# Next run: Gaussian disorder near the band edge

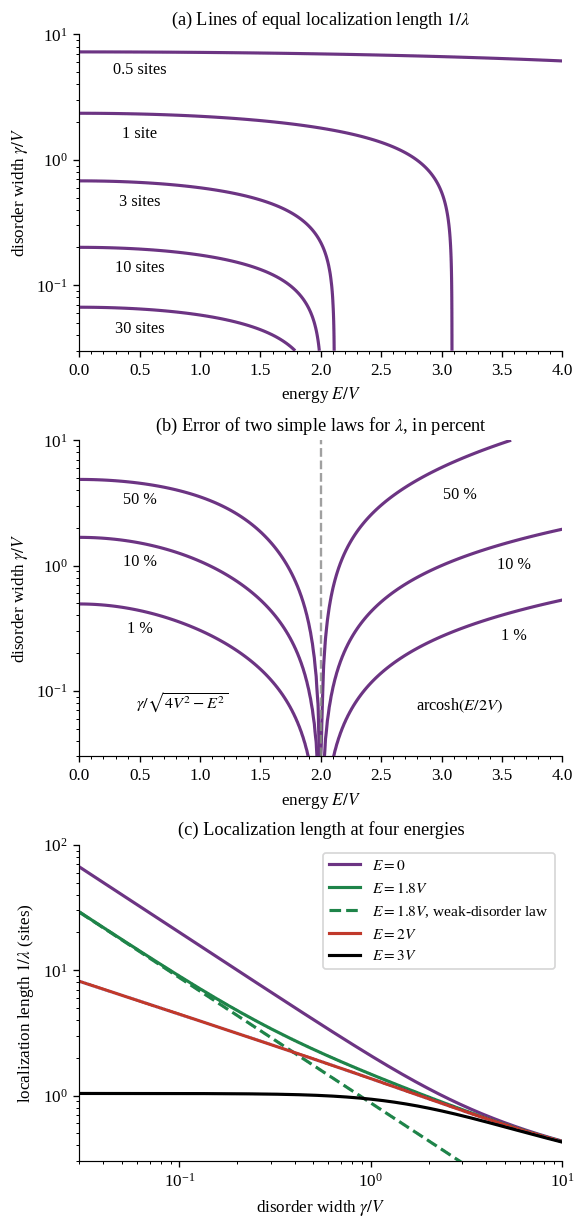

The curves are exact for an infinite chain with hopping $V$ and independent Cauchy site energies of half width $\gamma$. The next calculation should test which scales survive when the disorder has a finite variance.

**Where to compute.** In panel (c), the black curve starts flat: outside the band, weak disorder hardly matters. At the far right all the solid curves merge, so there energy hardly matters. The informative range is weak disorder, at $E=1.8V$ and $2V$.

Panel (b) shows the Cauchy edge window: at $\gamma=0.1V$, either 10 % contour lies about $\gamma$ from the dashed line. Its width scales as $V\lambda^2$, where $1/\lambda$ is the localization length at the edge. For Gaussian disorder of standard deviation $\sigma$, $\lambda\sim(\sigma/V)^{2/3}$ there, giving $V(\sigma/V)^{4/3}$: about $0.05V$ at $\sigma=0.1V$. So $E=1.8V$ lies safely outside.

**Run.** Draw Gaussian energies with $\sigma=0.03V$ to $0.1V$ and iterate the chain equation over $10^7$ sites. At $1.8V$, perturbation theory gives

$$\frac1\lambda\simeq\frac{2(4V^2-E^2)}{\sigma^2},$$

about 150 sites at $\sigma=0.1V$; compare the green curve at $\gamma=0.1V$. At $\sigma=0.03V$ it gives about 1700 sites, so the run spans some 6000 localization lengths, for an error near 1 %.

**Test.** Compare log-log slopes with the green and red curves. The Gaussian predictions are $-2$ inside the band and $-2/3$ at the edge.